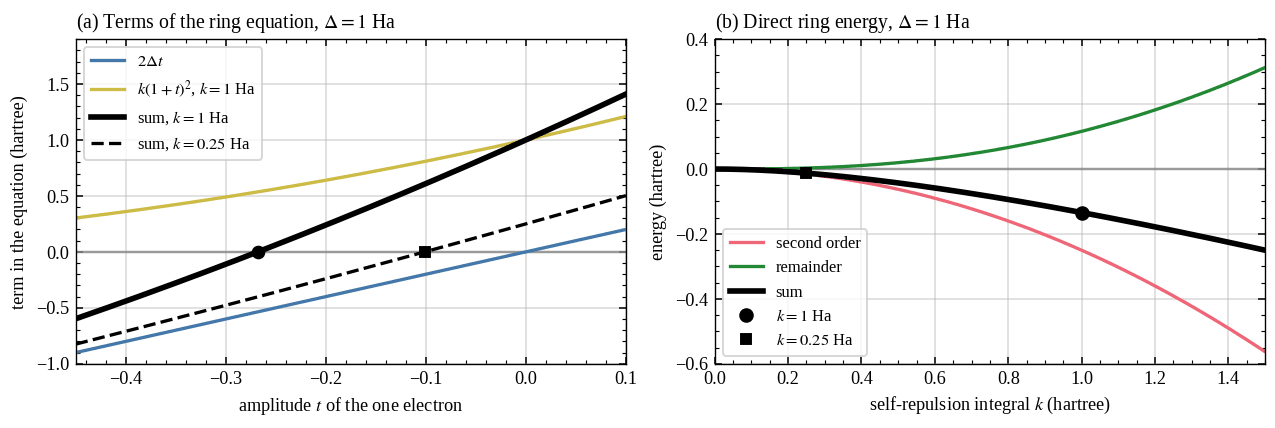

**Problem.** A single electron occupies one orbital, with one empty orbital a gap $\Delta = 1$ hartree above it. This two-orbital model is treated with direct ring coupled cluster, which omits exchange. The method lets the electron's charge fluctuation, the product of the two orbitals, repel itself with strength $k$. The amplitude $t$ of the resulting "pair" excitation obeys

$$2\Delta t + k(1+t)^2 = 0, \qquad E = \tfrac12 kt .$$

The exact correlation energy of one electron is zero. Follow the electron from $t=0$ to the energy that the method assigns to it, and find how much of its self-repulsion it screens away. Then restore exchange in the energy.

**Solution.**

*1. The electron is pushed.* Start in panel (a) at $t=0$ with $k=1$ hartree. The blue line is at zero there, but the yellow curve is not, so the thick black sum cannot vanish. The uncorrelated electron is not a solution: it is driven by its own repulsion.

*2. A first response.* Hold the yellow term at its $t=0$ height and let only the blue term respond. Balance then requires $t=-k/(2\Delta)=-0.5$, beyond the left edge of the panel. The energy is

$$E^{(2)}=-\frac{k^2}{4\Delta}=-0.25\ \text{hartree},$$

which is the salmon curve in panel (b) at $k=1$ hartree.

*3. The electron screens itself.* The yellow curve does not stay at its starting height. It falls as $t$ becomes negative, so the push weakens and balance comes earlier, at the black circle. Directly above the circle, the yellow curve reads about 0.54 hartree; the blue line lies equally far below zero. Hence $t\approx-0.54/2=-0.27$.

Now insert the balance condition into the energy:

$$E=\tfrac12kt=-\frac{k^2}{4\Delta}(1+t)^2=E^{(2)}(1+t)^2 .$$

The factor that weakens the push is also the fraction of the second-order energy that survives. Since the yellow curve is drawn for $k=1$ hartree, its height gives this fraction directly:

$$E\approx0.54\times(-0.25)=-0.135\ \text{hartree}.$$

Compare this with the depth of the circle in panel (b).

*4. A weaker push.* The yellow curve can serve as a ruler for any $k$, because its numerical height is always $(1+t)^2$. Read it above the black square in panel (a), and multiply by $E^{(2)}=-0.25^2/4=-0.0156$ hartree. This gives the energy for $k=0.25$ hartree more sharply than panel (b), where the salmon and black curves nearly merge at the square.

*5. Half screened.* At what $k$ does the electron remove half of its second-order energy? The yellow curve passes 0.5 near $t=-0.29$, so

$$k=-\frac{2\Delta t}{(1+t)^2}\approx\frac{0.58}{0.5}\approx1.2\ \text{hartree}.$$

Panel (b) provides an independent test. If half survives, the green remainder must lie as far above zero as the black sum lies below it. Look for that mirror position along the $k$ axis.

Stronger screening does not mean a smaller error. A larger $k$ drives $t$ further towards $-1$, so a smaller fraction $(1+t)^2$ survives. But in $E=\tfrac12kt$ both factors then grow in size, and the false energy deepens. The black curve in panel (b) shows this: it keeps falling as $k$ increases.

*6. Exchange enters the energy.* Second-order screened exchange (SOSEX) keeps the ring amplitude but subtracts the exchange integral in the energy formula. For one electron, that integral is also $k$:

$$E_{\text{SOSEX}}=\tfrac12(k-k)\,t=0 .$$

In panel (a), the circle stays where it is. In panel (b), the corresponding energy moves up to the grey zero line. The electron still carries its spurious amplitude, but the energy no longer counts it.